\section*{How can the $|3,0,0,0\rangle$ state of a spherical top rotate like a symmetric top?}

\textbf{Question.} I am trying to understand the rotational structure of the $|3,0,0,0\rangle$ stretching overtone of GeH$_4$, treated as a tetrahedral XH$_4$ spherical top. Suppose that $n_i$ quanta in bond $i$ change the rotational energy by $-\sum_i n_i[a_\parallel J_i^2+a_\perp(\mathbf J^2-J_i^2)]$, where $J_i$ is the angular momentum along bond $i$. This is supposed to give equal vibration-rotation constants $\alpha_1=\alpha_3$, no Coriolis splitting, and a $C_{3v}$ symmetric top. But the vibrational states are $A_1$ and $F_2$ combinations of all four bonds, so which bond is the axis of the top? Is there a model, small enough to solve by hand, that shows when the symmetric top appears?

\bigskip
\textbf{Answer.} Four vibrational states and $J=1$ are enough. The resulting $12\times12$ problem reduces to a $2\times2$ matrix, in which the $A_1$--$F_2$ splitting competes with the rotational anisotropy.

\subsection*{The model}

Energies are wavenumbers, angular momenta are in units of $\hbar$, and the components $\mu,\nu=x,y,z$ refer to axes fixed in the molecule. Nuclear spin is left out. The bonds point along
\begin{equation}
\mathbf e_1=\frac{(1,1,1)}{\sqrt3},\quad
\mathbf e_2=\frac{(1,-1,-1)}{\sqrt3},\quad
\mathbf e_3=\frac{(-1,1,-1)}{\sqrt3},\quad
\mathbf e_4=\frac{(-1,-1,1)}{\sqrt3},
\end{equation}
so that
\begin{equation}\label{eq:geom}
\sum_i\mathbf e_i=0,\qquad \sum_i e_{i\mu}e_{i\nu}=\tfrac43\,\delta_{\mu\nu},\qquad \mathbf e_i\cdot\mathbf e_j=-\tfrac13\quad(i\ne j).
\end{equation}
I make three assumptions.
\begin{enumerate}
\item The vibrational space consists of the four states $|i\rangle$ with $n$ quanta in bond $i$ and none elsewhere. States such as $|2,1,0,0\rangle$ are left out.
\item The rotational energy is $B_0\mathbf J^2$ plus your term, with $J_i=\mathbf e_i\cdot\mathbf J$ and $B_0$ the ground-state constant.
\item The vibrational Hamiltonian is independent of $\mathbf J$ and unchanged by permutations of the bonds.
\end{enumerate}
By the third assumption the vibrational matrix has equal diagonal elements and equal off-diagonal elements. Its eigenstates are therefore
\begin{equation}
|s\rangle=\frac12\sum_i|i\rangle\quad(A_1),\qquad
|F_\mu\rangle=\frac{\sqrt3}{2}\sum_i e_{i\mu}|i\rangle\quad(F_2).
\end{equation}
Call their energies $E_F-\Delta$ and $E_F$, which defines the local-mode splitting $\Delta$. With the projector $Q=|s\rangle\langle s|$ the Hamiltonian is
\begin{equation}\label{eq:H}
H=E_F-\Delta\,Q+B\,\mathbf J^2+D\sum_i|i\rangle\langle i|\,J_i^2,
\end{equation}
where
\begin{equation}
B=B_0-na_\perp,\qquad D=n(a_\perp-a_\parallel).
\end{equation}

At $\Delta=0$ the bond label is conserved. The operations that leave $|i\rangle$ unchanged form $C_{3v}$, and the energies are those of a symmetric top about bond $i$:
\begin{equation}\label{eq:top}
E_{\rm top}=E_F+BJ(J+1)+DK^2,\qquad A=B+D=B_0-na_\parallel .
\end{equation}
Here $K=0,\dots,J$ is the magnitude of the projection on that bond. Thus $A-B=n(a_\perp-a_\parallel)$. With four bonds to choose from, each $K=0$ level contains 4 states and each $K>0$ level contains 8.

\subsection*{Why there is no Coriolis term}

The Coriolis interaction has the form $-2B_0\zeta\,\mathbf J\cdot\mathbf l$, where $\mathbf l$ is the vibrational angular momentum of the $F_2$ stretch and $\zeta$ is its coupling constant. Let $b_i$ be the harmonic lowering operator of bond $i$, and take $|i\rangle\propto(b_i^\dagger)^n|0\rangle$. With $b_\mu=\frac{\sqrt3}{2}\sum_i e_{i\mu}b_i$, the definition $l_z=-\mathrm i(b_x^\dagger b_y-b_y^\dagger b_x)$ and its cyclic partners give
\begin{equation}
\mathbf l=-\frac{3\,\mathrm i}{4}\sum_{j\ne k}(\mathbf e_j\times\mathbf e_k)\,b_j^\dagger b_k .
\end{equation}
Each term moves one quantum from one bond to another, so it takes $|n,0,0,0\rangle$ to a state of the type $|n-1,1,0,0\rangle$. For $n\ge2$ that state is orthogonal to all four $|i\rangle$. The Coriolis term then has no matrix elements in the model space, whatever the value of $\zeta$. This is the quenching.

For $n=1$ the transfer stays inside the model space, and a further premise is needed. In that case I hold the central atom fixed and let each hydrogen move along its own bond. Each momentum is then parallel to its position vector, the stretches carry no angular momentum, and $\zeta=0$.

\subsection*{Why $\alpha_1=\alpha_3$}

Define $T_x=J_yJ_z+J_zJ_y$ and cyclically $T_y$, $T_z$. The three components of each $\sqrt3\,\mathbf e_i$ are signs whose product is $+1$, so
\begin{equation}
J_i^2=\tfrac13\,\mathbf J^2+\tfrac1{\sqrt3}\sum_\mu e_{i\mu}T_\mu .
\end{equation}
In the basis $(s,F_x,F_y,F_z)$, Eq.~\eqref{eq:H} becomes
\begin{equation}\label{eq:normal}
H=E_F-\Delta\,Q+(B_0-n\alpha)\,\mathbf J^2+\frac D3
\begin{pmatrix}
0&T_x&T_y&T_z\\
T_x&0&T_z&T_y\\
T_y&T_z&0&T_x\\
T_z&T_y&T_x&0
\end{pmatrix},
\end{equation}
where $B_0-n\alpha=B+D/3$, that is,
\begin{equation}\label{eq:alpha}
\alpha=\frac{a_\parallel+2a_\perp}{3}.
\end{equation}
The constants $\alpha_1$ and $\alpha_3$ are defined as the decrease of the coefficient of $\mathbf J^2$ in the $A_1$ and $F_2$ fundamentals. Setting $n=1$ in Eq.~\eqref{eq:normal} gives $\alpha_1=\alpha_3=\alpha$. The anisotropy sits in the last matrix, which both splits the $F_2$ levels and couples them to $A_1$.

\subsection*{The solution for $J=1$}

At $J=0$ the anisotropy vanishes, so $J=1$ is the smallest case in which it competes with $\Delta$. Use the Cartesian rotational basis $|\hat x\rangle,|\hat y\rangle,|\hat z\rangle$, with $(J_\mu)_{\nu\rho}=\mathrm i\,\epsilon_{\mu\nu\rho}$. These matrices obey the molecule-fixed rule $[J_x,J_y]=-\mathrm iJ_z$. The state $|\mathbf e_i\rangle=\sum_\mu e_{i\mu}|\hat\mu\rangle$ has zero projection on bond $i$, and
\begin{equation}
J_i^2=1-|\mathbf e_i\rangle\langle\mathbf e_i| .
\end{equation}
The four orthonormal states $|p_i\rangle=|i\rangle|\mathbf e_i\rangle$ mean ``bond $i$ is excited and $K=0$ about it''. Let $\Pi=\sum_i|p_i\rangle\langle p_i|$, and measure energies $\varepsilon$ from $E_F+2B$. The Hamiltonian is then built from two projectors:
\begin{equation}
H'=D\,(1-\Pi)-\Delta\,Q .
\end{equation}
The range of $\Pi$ is spanned by $u_0$ and the $u_\mu$, and the range of $Q$ by the $v_\mu$:
\begin{equation}
|u_0\rangle=\frac12\sum_i|p_i\rangle,\qquad
|u_\mu\rangle=\frac{\sqrt3}{2}\sum_i e_{i\mu}|p_i\rangle,\qquad
|v_\mu\rangle=|s\rangle|\hat\mu\rangle .
\end{equation}
From $\langle v_\mu|p_i\rangle=e_{i\mu}/2$ and Eq.~\eqref{eq:geom},
\begin{equation}
\langle v_\mu|u_0\rangle=0,\qquad \langle v_\mu|u_\nu\rangle=\delta_{\mu\nu}/\sqrt3 .
\end{equation}
The twelve states therefore fall into three groups.

First, $u_0$ has $\Pi=1$ and $Q=0$, so it is an eigenstate with $\varepsilon=0$.

Second, five states are orthogonal to all the $u$ and $v$. Both projectors annihilate them, so they have $\varepsilon=D$.

Third, for each $\mu$ the normalised state $|w_\mu\rangle=(\sqrt3\,|v_\mu\rangle-|u_\mu\rangle)/\sqrt2$ has $\Pi=0$. Since $|v_\mu\rangle=\sqrt{1/3}\,|u_\mu\rangle+\sqrt{2/3}\,|w_\mu\rangle$, the pair $(u_\mu,w_\mu)$ gives the block
\begin{equation}
\begin{pmatrix}
-\Delta/3&-\sqrt2\,\Delta/3\\
-\sqrt2\,\Delta/3&D-2\Delta/3
\end{pmatrix}.
\end{equation}
Its eigenvalues, each occurring three times, are
\begin{equation}\label{eq:roots}
\varepsilon_\pm=\frac{D-\Delta\pm S}{2},\qquad S=\sqrt{D^2+\Delta^2-\tfrac23D\Delta}.
\end{equation}

The $J=1$ rotational states transform like an axial vector, $F_1$, so the twelve states span $(A_1+F_2)\times F_1=A_2+E+2F_1+F_2$. The $v_\mu$ are $F_1$, and $\Pi$ commutes with the symmetry operations. Hence $\varepsilon_\pm$ are the two $F_1$ levels, $u_0$ is $A_2$, and the five states at $D$ are $E+F_2$.

From here on I take $D>0$ and $\Delta>0$, so that $\varepsilon_-<0<\varepsilon_+<D$. The Hellmann--Feynman theorem gives the $K=0$ weight and the $A_1$ vibrational weight of the lowest level:
\begin{align}
W_K&=\langle\Pi\rangle=1-\frac{\partial\varepsilon_-}{\partial D}=\frac12\left(1+\frac{D-\Delta/3}{S}\right),\\
W_A&=\langle Q\rangle=-\frac{\partial\varepsilon_-}{\partial\Delta}=\frac12\left(1+\frac{\Delta-D/3}{S}\right).
\end{align}
Their difference is $2(D-\Delta)/(3S)$. The symmetric-top label $K$ therefore describes this level better than the vibrational label $A_1$ when $\Delta<D$, and worse when $\Delta>D$.

\subsection*{The two limits}

For $\Delta\gg D$, Eq.~\eqref{eq:roots} gives
\begin{equation}
\varepsilon_-=-\Delta+\frac{2D}{3}-\frac{2D^2}{9\Delta}+\dots,\qquad
\varepsilon_+=\frac D3+\frac{2D^2}{9\Delta}+\dots
\end{equation}
The three lowest states belong to the $A_1$ vibration and the other nine to $F_2$. Define apparent constants $\alpha_A$ and $\alpha_F$ by equating the mean spacing from $J=0$ to $J=1$ in each group to $2(B_0-n\alpha_{A,F})$. The $J=0$ levels lie at $E_F-\Delta$ and $E_F$, so
\begin{align}
\alpha_A&=a_\perp-\frac{\varepsilon_-+\Delta}{2n}=\alpha+\frac{D^2}{9n\Delta}+\dots,\\
\alpha_F&=a_\perp-\frac{5D+3\varepsilon_+}{18n}=\alpha-\frac{D^2}{27n\Delta}+\dots
\end{align}
Both tend to Eq.~\eqref{eq:alpha}. Because $\varepsilon_++\varepsilon_-=D-\Delta$, the weighted mean $(\alpha_A+3\alpha_F)/4$ equals $\alpha$ at every $\Delta$.

For $\Delta\ll D$ the same roots give
\begin{equation}\label{eq:local}
\varepsilon_-=-\frac\Delta3-\frac{2\Delta^2}{9D}+\dots,\qquad
\varepsilon_+=D-\frac{2\Delta}{3}+\frac{2\Delta^2}{9D}+\dots
\end{equation}
The states now group as four ($A_2+F_1$) near $0$ and eight ($E+F_1+F_2$) near $D$. These are the $K=0$ and $K=1$ levels of Eq.~\eqref{eq:top}. The distance between their centroids is the apparent $A-B$:
\begin{equation}
(A-B)_{\rm app}=\frac{5D+3\varepsilon_+}{8}-\frac{3\varepsilon_-}{4}=D+\frac{\Delta^2}{4D}+\dots
\end{equation}

This also settles which bond is the axis. The eigenstate $u_0$ contains all four bonds with equal weight, and in each term the rotational state has $K=0$ about the bond that is excited in that term. The value of $K$ is definite although the excited bond is not.

\subsection*{Numbers}

For a model of the GeH$_4$ $|3,0,0,0\rangle$ band, take $n=3$ and the assumed round values $B_0=2.7$~cm$^{-1}$, $a_\parallel=0.005$~cm$^{-1}$ and $a_\perp=0.025$~cm$^{-1}$. The results below belong to this model. Its constants are $\alpha=0.01833$~cm$^{-1}$, $A=2.685$~cm$^{-1}$, $B=2.625$~cm$^{-1}$ and $D=0.060$~cm$^{-1}$.

The table compares an assumed small splitting of 0.01~cm$^{-1}$, the crossover $\Delta=D$, and an assumed large splitting of 1.0~cm$^{-1}$. The weights are pure numbers and all other entries are in cm$^{-1}$.

\begin{center}
\begin{tabular}{lrrr}
\hline
$\Delta$ & $0.01$ & $0.06$ & $1.00$\\
\hline
$\varepsilon_-$ & $-0.0037$ & $-0.0346$ & $-0.9608$\\
$\varepsilon_+$ & $0.0537$ & $0.0346$ & $0.0208$\\
$W_K$ & $0.993$ & $0.789$ & $0.361$\\
$W_A$ & $0.413$ & $0.789$ & $0.999$\\
$(A-B)_{\rm app}$ & $0.0604$ & $0.0765$ & $0.7659$\\
$\alpha_A$ & $0.02395$ & $0.02077$ & $0.01847$\\
$\alpha_F$ & $0.01646$ & $0.01752$ & $0.01829$\\
\hline
\end{tabular}
\end{center}

At the small splitting, the apparent $A-B$ exceeds $n(a_\perp-a_\parallel)$ by 0.73\%. At the crossover the excess is 27\%. At the large splitting the level pattern is that of two vibrational states whose apparent constants differ by 0.99\% of $\alpha$.

The symmetric-top label $K=0$ and the vibrational label $A_1$ are compared in the figure through their weights $W_K$ and $W_A$ in the lowest $J=1$ level, as $\Delta$ varies at fixed $D=0.060$~cm$^{-1}$. For $\Delta\ll D$ the level belongs to a symmetric top, with $W_K\to1$ and $W_A\to1/3$, and for $\Delta\gg D$ the two weights exchange roles. The curves cross at $\Delta=D$, where both equal 0.789.

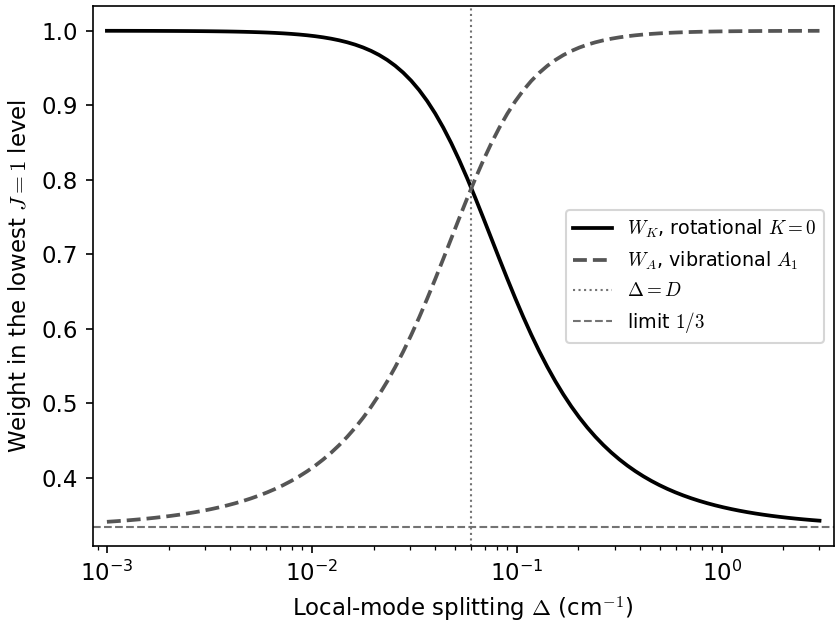

\subsection*{Comparison with the statement for general $J$}

Equations~\eqref{eq:top}, \eqref{eq:normal} and \eqref{eq:alpha} and the Coriolis argument hold for every $J$. What remains is the condition for the symmetric-top pattern.

The projector $Q$ has eigenvalues 0 and 1. Weyl's inequality for the ordered eigenvalues of Hermitian matrices then places each level of Eq.~\eqref{eq:H} in the interval
\begin{equation}
E_{\rm top}-\Delta\le E\le E_{\rm top}.
\end{equation}
Each symmetric-top level thus becomes a cluster of width at most $\Delta$. At fixed $J$, the levels $K$ and $K+1$ are $2(K+\tfrac12)D$ apart, so their clusters cannot overlap if
\begin{equation}
\Delta<2(K+\tfrac12)\,D .
\end{equation}
The condition $\Delta<n(a_\perp-a_\parallel)$ separates all clusters at every $J$, and it coincides with the crossover found at $J=1$. For $\Delta\ll D$ the clusters are narrow compared with their spacing.

Every state localised on one bond has $\langle Q\rangle=1/4$. To first order in $\Delta$, every cluster centroid therefore moves by the same amount, $-\Delta/4$. This shifts the band origin and leaves $A$ and $B$ unchanged, which explains the absence of a linear term in $(A-B)_{\rm app}$.

The splitting inside a cluster is of first order. For $K=0$, the overlap of the rotational states about two different bonds is the Legendre polynomial $p=P_J(-1/3)$. Within that cluster $Q$ has diagonal elements $1/4$ and off-diagonal elements $p/4$, so the shifts are
\begin{equation}
-\frac{1+3p}{4}\,\Delta\quad\text{(one state)},\qquad -\frac{1-p}{4}\,\Delta\quad\text{(three states)}.
\end{equation}
For $J=1$, $p=-1/3$, and the shifts are $0$ and $-\Delta/3$, in agreement with the $A_2$ level and Eq.~\eqref{eq:local}.

These two levels are $|p|\Delta$ apart, and this sets the rate of energy flow between the bonds. A state prepared on bond 1 with $K=0$ has weight $1/4$ in the single level and $3/4$ in the triple level. In the limit $\Delta/D\to0$ at fixed $\Delta\,t$, the probability that bond 1 is still excited at time $t$ is
\begin{equation}
\left|\tfrac14\,e^{2\pi\mathrm i\,c\,p\Delta\,t}+\tfrac34\right|^2=1-\tfrac34\sin^2(\pi c\,p\,\Delta\,t),
\end{equation}
with $c$ the speed of light. It first falls to $1/4$ at $t=1/(2c|p|\Delta)$. For the assumed $\Delta=0.01$~cm$^{-1}$ this formula gives 1.67~ns at $J=0$ and 5.00~ns at $J=1$. In the symmetric-top limit the $J=1$, $K=0$ excitation therefore still spreads over the four bonds, three times more slowly than without rotation.